\section*{The invariant measure on the energy shell: time and ensemble averages}

A constant-energy molecular dynamics run averages an observable along one trajectory. An ensemble calculation averages it over all states of the same energy, with a weight for each state. We derive that weight, find the condition under which the two averages agree, and evaluate both for the C--O stretch in a model of carbon monoxide.

\subsection*{1. Premises and conventions}

A classical system with $f$ degrees of freedom is described by a point $\Gamma=(q_1,\dots,q_f,p_1,\dots,p_f)$ in phase space, with volume element $d\Gamma=d^fq\,d^fp$. Coordinates and momenta are expressed as numbers in one fixed, coherent system of units, and gradients, lengths and areas are Euclidean in these numbers. We make two assumptions.

\textbf{(P1)} The Hamiltonian $H(\Gamma)$ is smooth and has no explicit time dependence. The motion obeys Hamilton's equations,
\begin{equation}
\dot\Gamma=v(\Gamma),\qquad
v=\left(\frac{\partial H}{\partial p},\,-\frac{\partial H}{\partial q}\right).
\label{eq:hamilton}
\end{equation}

\textbf{(P2)} The energy shell $\Sigma_E$, the set on which $H=E$, is not empty. For some $\varepsilon>0$ the band $|H-E|\le\varepsilon$ is closed and bounded, and $\nabla H\neq0$ throughout it.

We write $\Phi_t\Gamma$ for the state reached from $\Gamma$ after a time $t$, and call the family of maps $\Phi_t$ the flow.

\subsection*{2. The flow conserves energy and volume}

The chain rule and Eq.~\eqref{eq:hamilton} give
\begin{equation}
\frac{dH}{dt}=\sum_{i=1}^{f}\left(
\frac{\partial H}{\partial q_i}\frac{\partial H}{\partial p_i}
-\frac{\partial H}{\partial p_i}\frac{\partial H}{\partial q_i}\right)=0 .
\label{eq:energy}
\end{equation}
A trajectory that starts in the band therefore stays on its own shell. Since the band is closed and bounded, the trajectory exists for all times.

Mixed second derivatives commute, so the velocity field has no divergence:
\begin{equation}
\nabla\cdot v=\sum_{i=1}^{f}\left(
\frac{\partial^2H}{\partial q_i\,\partial p_i}
-\frac{\partial^2H}{\partial p_i\,\partial q_i}\right)=0 .
\label{eq:div}
\end{equation}
The flow multiplies a small volume by the determinant of the Jacobian matrix $K=\partial(\Phi_t\Gamma)/\partial\Gamma$. Differentiating Eq.~\eqref{eq:hamilton} with respect to the initial state gives $\dot K=(\partial v/\partial\Gamma)K$. Jacobi's formula for the derivative of a determinant then yields
\begin{equation}
\frac{d}{dt}\det K=\mathrm{tr}\,(\dot K K^{-1})\,\det K=(\nabla\cdot v)\det K=0 .
\label{eq:liouville}
\end{equation}
At $t=0$ the matrix $K$ is the identity, so $\det K=1$ at all times. This is Liouville's theorem: the flow preserves $d\Gamma$.

\subsection*{3. From volume to a weight on the shell}

Take a patch of area $dS$ on the shell $H=E'$ and move a distance $d\ell$ along its normal. The energy changes by $dE'=|\nabla H|\,d\ell$. The slab between the two neighbouring shells thus has the volume
\begin{equation}
d\Gamma=dS\,d\ell=\frac{dS}{|\nabla H|}\,dE' .
\label{eq:slab}
\end{equation}
Where the gradient is small, the shells lie far apart and a given area carries more volume.

Let $A(\Gamma)$ be a continuous observable, and let $w(E')$ be a continuous function that vanishes for $|E'-E|\ge\varepsilon$. Integrating shell by shell gives the coarea formula,
\begin{equation}
\int A\,w(H)\,d\Gamma=\int w(E')\,I_{E'}[A]\,dE',\qquad
I_{E'}[A]=\int_{\Sigma_{E'}}\frac{A\,dS}{|\nabla H|}.
\label{eq:coarea}
\end{equation}
By (P1) and (P2), $I_{E'}[A]$ is finite and continuous in $E'$. Narrowing $w$ to a peak of unit area at $E$ therefore gives
\begin{equation}
\int A\,\delta(H-E)\,d\Gamma=\int_{\Sigma_E}\frac{A\,dS}{|\nabla H|}.
\label{eq:delta}
\end{equation}

To show that the flow preserves this weight, substitute $\Gamma'=\Phi_t\Gamma$. Equation~\eqref{eq:energy} gives $H(\Gamma')=H(\Gamma)$, and Liouville's theorem gives $d\Gamma'=d\Gamma$. Hence
\begin{equation}
\int A(\Phi_t\Gamma)\,w(H(\Gamma))\,d\Gamma
=\int A(\Gamma')\,w(H(\Gamma'))\,d\Gamma' .
\end{equation}
Applying Eq.~\eqref{eq:coarea} to both sides, with $A\circ\Phi_t$ denoting the function $A(\Phi_t\Gamma)$, we obtain
\begin{equation}
\int w(E')\,\bigl(I_{E'}[A\circ\Phi_t]-I_{E'}[A]\bigr)\,dE'=0 .
\label{eq:invariance}
\end{equation}
The bracket is continuous in $E'$ and $w$ is arbitrary, so the bracket vanishes at $E'=E$. A finite measure on the shell is fixed by its integrals of continuous functions. The probability measure
\begin{equation}
d\mu=\frac{1}{\Omega(E)}\,\frac{dS}{|\nabla H|},\qquad
\Omega(E)=\int\delta(H-E)\,d\Gamma ,
\label{eq:measure}
\end{equation}
is therefore invariant: $\mu(\Phi_tB)=\mu(B)$ for every measurable part $B$ of the shell. It defines the microcanonical ensemble average $\langle A\rangle=\int A\,d\mu$.

\subsection*{4. Time averages}

The long-time average from the initial state $\Gamma$ is
\begin{equation}
\bar A(\Gamma)=\lim_{\tau\to\infty}\frac1\tau\int_0^\tau A(\Phi_t\Gamma)\,dt .
\end{equation}
Birkhoff's ergodic theorem applies to a flow that preserves a probability measure, as just established, and to any observable with finite $\langle|A|\rangle$. It states that the limit exists for almost every $\Gamma$, meaning all initial states outside a set of $\mu$-measure zero, and that
\begin{equation}
\bar A(\Phi_t\Gamma)=\bar A(\Gamma),\qquad \langle\bar A\rangle=\langle A\rangle .
\label{eq:birkhoff}
\end{equation}
To make $\bar A$ independent of the initial state we add a third premise. A set $B$ is called invariant if $\Phi_tB=B$ for all $t$.

\textbf{(P3)} The flow is metrically transitive on the shell: every measurable invariant set has measure 0 or 1.

For each real number $c$, let $B_c$ be the set of states with $\bar A\le c$. By Eq.~\eqref{eq:birkhoff} it is invariant, so $\mu(B_c)$ is 0 or 1. As $c$ increases, $\mu(B_c)$ cannot decrease, and it passes from 0 to 1 because $\bar A$ is finite almost everywhere. It therefore jumps at a single value $c_*$, and $\bar A=c_*$ almost everywhere. The second part of Eq.~\eqref{eq:birkhoff} identifies $c_*$ as $\langle A\rangle$. Under (P1) to (P3), for almost every initial state,
\begin{equation}
\boxed{\;\bar A=\frac{\int A\,\delta(H-E)\,d\Gamma}{\int\delta(H-E)\,d\Gamma}\;}
\label{eq:main}
\end{equation}
If $A$ equals 1 inside a region $B$ and 0 outside, this says that the fraction of time spent in $B$ is $\mu(B)$.

Premise (P3) is also necessary for Eq.~\eqref{eq:main} to hold for all integrable observables. If an invariant set has $0<\mu(B)<1$, each trajectory spends either all of its time or none of it there, and neither fraction equals $\mu(B)$.

\subsection*{5. Further integrals of motion}

Suppose that a smooth function $G(\Gamma)$ is conserved along trajectories and is not constant on the shell. Choose $g$ strictly between its smallest and largest values there. The sets $G<g$ and $G>g$ are invariant. Both are open in the shell and not empty, so both have positive measure, and (P3) fails.

We therefore restrict the average to a joint level set $\Sigma$, defined by $H=E$ and $G_j=g_j$ for conserved functions $G_1,\dots,G_r$. Write $F_0=H$ and $F_j=G_j$, and assume that their gradients are linearly independent on $\Sigma$. The matrix $M_{ij}=\nabla F_i\cdot\nabla F_j$ then has a positive determinant.

A displacement $\sum_j\nabla F_j\,d\xi_j$ normal to $\Sigma$ changes the conserved quantities by $dF_i=\sum_jM_{ij}\,d\xi_j$. The normal volume element is $\sqrt{\det M}\,\prod_j d\xi_j$, and $\prod_i dF_i=\det M\,\prod_j d\xi_j$. Equation~\eqref{eq:slab} is thus replaced by
\begin{equation}
d\Gamma=\frac{dS}{\sqrt{\det M}}\,dE'\,dg_1\cdots dg_r ,
\end{equation}
where $dS$ is now the area element of the joint level set.

The argument leading to Eq.~\eqref{eq:invariance} carries over with $w(H,G_1,\dots,G_r)$ in place of $w(H)$, since each argument of $w$ is conserved. Hence $dS/\sqrt{\det M}$ is invariant. If the flow is metrically transitive on $\Sigma$ with respect to this measure, normalised to 1, the reasoning of Section 4 gives, for almost every initial state on $\Sigma$,
\begin{equation}
\bar A=\frac{\int A\,\delta(H-E)\prod_{j=1}^{r}\delta(G_j-g_j)\,d\Gamma}
{\int\delta(H-E)\prod_{j=1}^{r}\delta(G_j-g_j)\,d\Gamma}.
\label{eq:further}
\end{equation}
Each independent integral of motion contributes its own delta function.

\subsection*{6. The harmonic C--O stretch}

Model CO as two classical point masses on a line, joined by a spring of stiffness $k$. With $x$ the bond extension, the atoms obey $m_{\mathrm O}\ddot x_{\mathrm O}=-kx$ and $m_{\mathrm C}\ddot x_{\mathrm C}=kx$. Subtracting the accelerations gives $m\ddot x=-kx$, where $m$ is the reduced mass. With $p=m\dot x$, the vibration is a closed system with
\begin{equation}
H=\frac{p^2}{2m}+\frac{kx^2}{2},\qquad
m=\frac{m_{\mathrm C}m_{\mathrm O}}{m_{\mathrm C}+m_{\mathrm O}} .
\end{equation}
For $E>0$ the shell is an ellipse on which $\nabla H\ne0$, and (P2) holds with any $\varepsilon<E$. The motion is
\begin{equation}
x(t)=a\cos(\omega t+\varphi),\qquad
\omega=\sqrt{k/m},\qquad a=\sqrt{2E/k},
\label{eq:orbit}
\end{equation}
with initial phase $\varphi$ and period $t_0=2\pi/\omega$. One orbit covers the whole ellipse. An invariant set is therefore empty or the whole shell, which proves (P3).

\emph{Ensemble side.} At fixed $|x|<a$, the equation $H=E$ has two roots, $p=\pm m\omega\sqrt{a^2-x^2}$. Each contributes $1/|\partial H/\partial p|=m/|p|$ to the momentum integral, so
\begin{equation}
\int\delta(H-E)\,dp=\frac{2}{\omega\sqrt{a^2-x^2}},\qquad
\Omega=\int_{-a}^{a}\frac{2\,dx}{\omega\sqrt{a^2-x^2}}=\frac{2\pi}{\omega}.
\label{eq:omega}
\end{equation}
Their ratio is the probability density of the extension,
\begin{equation}
\rho(x)=\frac{1}{\pi\sqrt{a^2-x^2}},\qquad |x|<a .
\label{eq:rho}
\end{equation}

\emph{Time side.} The trajectory crosses an interval $dx$ twice per period, at the speed $|\dot x|=\omega\sqrt{a^2-x^2}$. The fraction of time spent there is
\begin{equation}
\frac{2\,dx}{t_0\,|\dot x|}=\frac{dx}{\pi\sqrt{a^2-x^2}}=\rho(x)\,dx ,
\end{equation}
in agreement with Eq.~\eqref{eq:main}. Integrating over both signs of $x$, the probability of finding $|x|/a$ between $u_1$ and $u_2$ is
\begin{equation}
P(u_1,u_2)=\frac{2}{\pi}\,(\arcsin u_2-\arcsin u_1).
\label{eq:bin}
\end{equation}

Two uncoupled stretches, $H=H_1+H_2$, show the effect of a further integral. By Eq.~\eqref{eq:omega}, each has a phase-space area per unit energy that is independent of its energy. On the shell $H=E$, the energy $H_1$ is then uniformly distributed between 0 and $E$, with ensemble average $E/2$. But $H_1$ is conserved, so its time average is its initial value $g$. For $0<g<E$, the extra factor $\delta(H_1-g)$ of Eq.~\eqref{eq:further} makes the ensemble average equal to $g$ as well.

\subsection*{7. Numerical illustration}

Take $m_{\mathrm C}=12$ amu, $m_{\mathrm O}=16$ amu, a vibrational energy of 0.1 eV and an assumed stiffness of 1900 N/m. The results are those of this classical model. The reduced mass is 6.86 amu, the period is 15.4 fs and the amplitude is 4.11 pm.

We sample Eq.~\eqref{eq:orbit}, with $\varphi=0$, at $N=400$ times $t_j=(j+1/2)\Delta t$, where $j=0,\dots,N-1$ and $\Delta t=t_0/N=0.0385$ fs. The samples are sorted into five bins of equal width in $|x|/a$ and compared with Eq.~\eqref{eq:bin}.

\begin{center}
\begin{tabular}{ccc}
\hline
Range of $|x|/a$ & Sampled time fraction & Ensemble probability \\
\hline
$0$ to $1/5$ & 0.130 & 0.128 \\
$1/5$ to $2/5$ & 0.130 & 0.134 \\
$2/5$ to $3/5$ & 0.150 & 0.148 \\
$3/5$ to $4/5$ & 0.180 & 0.181 \\
$4/5$ to $1$ & 0.410 & 0.410 \\
\hline
\end{tabular}
\end{center}

Each bin corresponds to at most four arcs of the phase circle $\omega t$. The number of equally spaced samples on an arc differs by at most one from $N$ times the arc's share of the circle. The two columns can therefore differ by at most $4/N=0.01$, and the largest difference found is 0.0038. The bond spends 3.20 times as long in the outermost bin, where it slows down and turns, as in the innermost bin, and the invariant measure $dS/|\nabla H|$ weights the two bins in this same ratio.

The ensemble density of $|x|/a$, the curve $2a\rho$, is nearly flat around the equilibrium length and rises without bound towards the turning point $|x|=a$. The points at the bin centres are the ensemble probabilities and the time fractions from the $N=400$ samples, each divided by the bin width $1/5$, and the two sets almost coincide. In the outermost bin both lie above the curve, because the average over that bin includes the steep rise at the turning point.

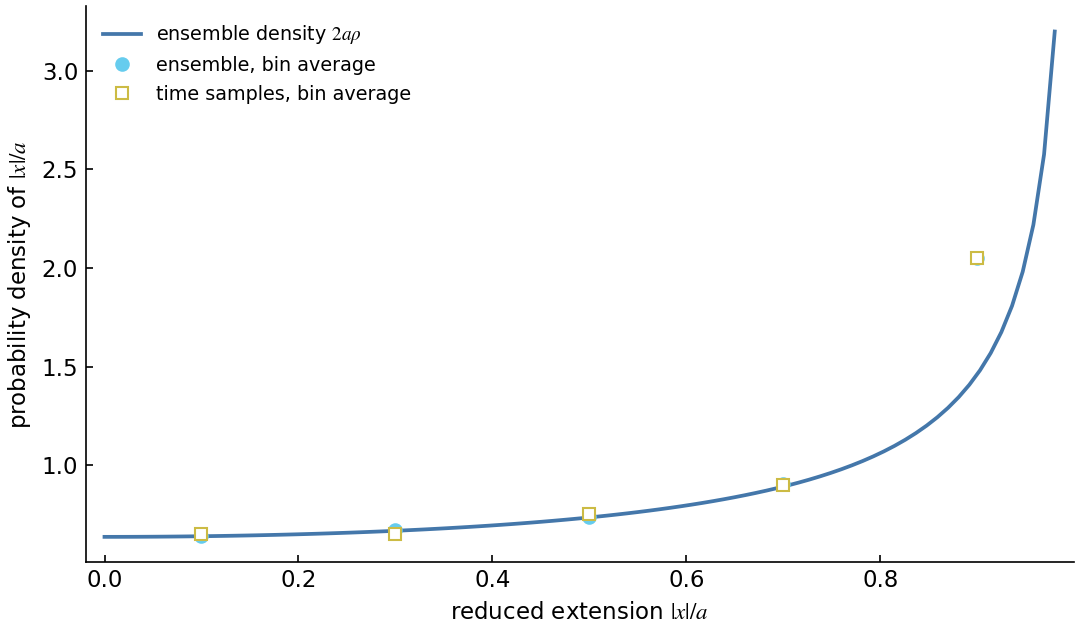

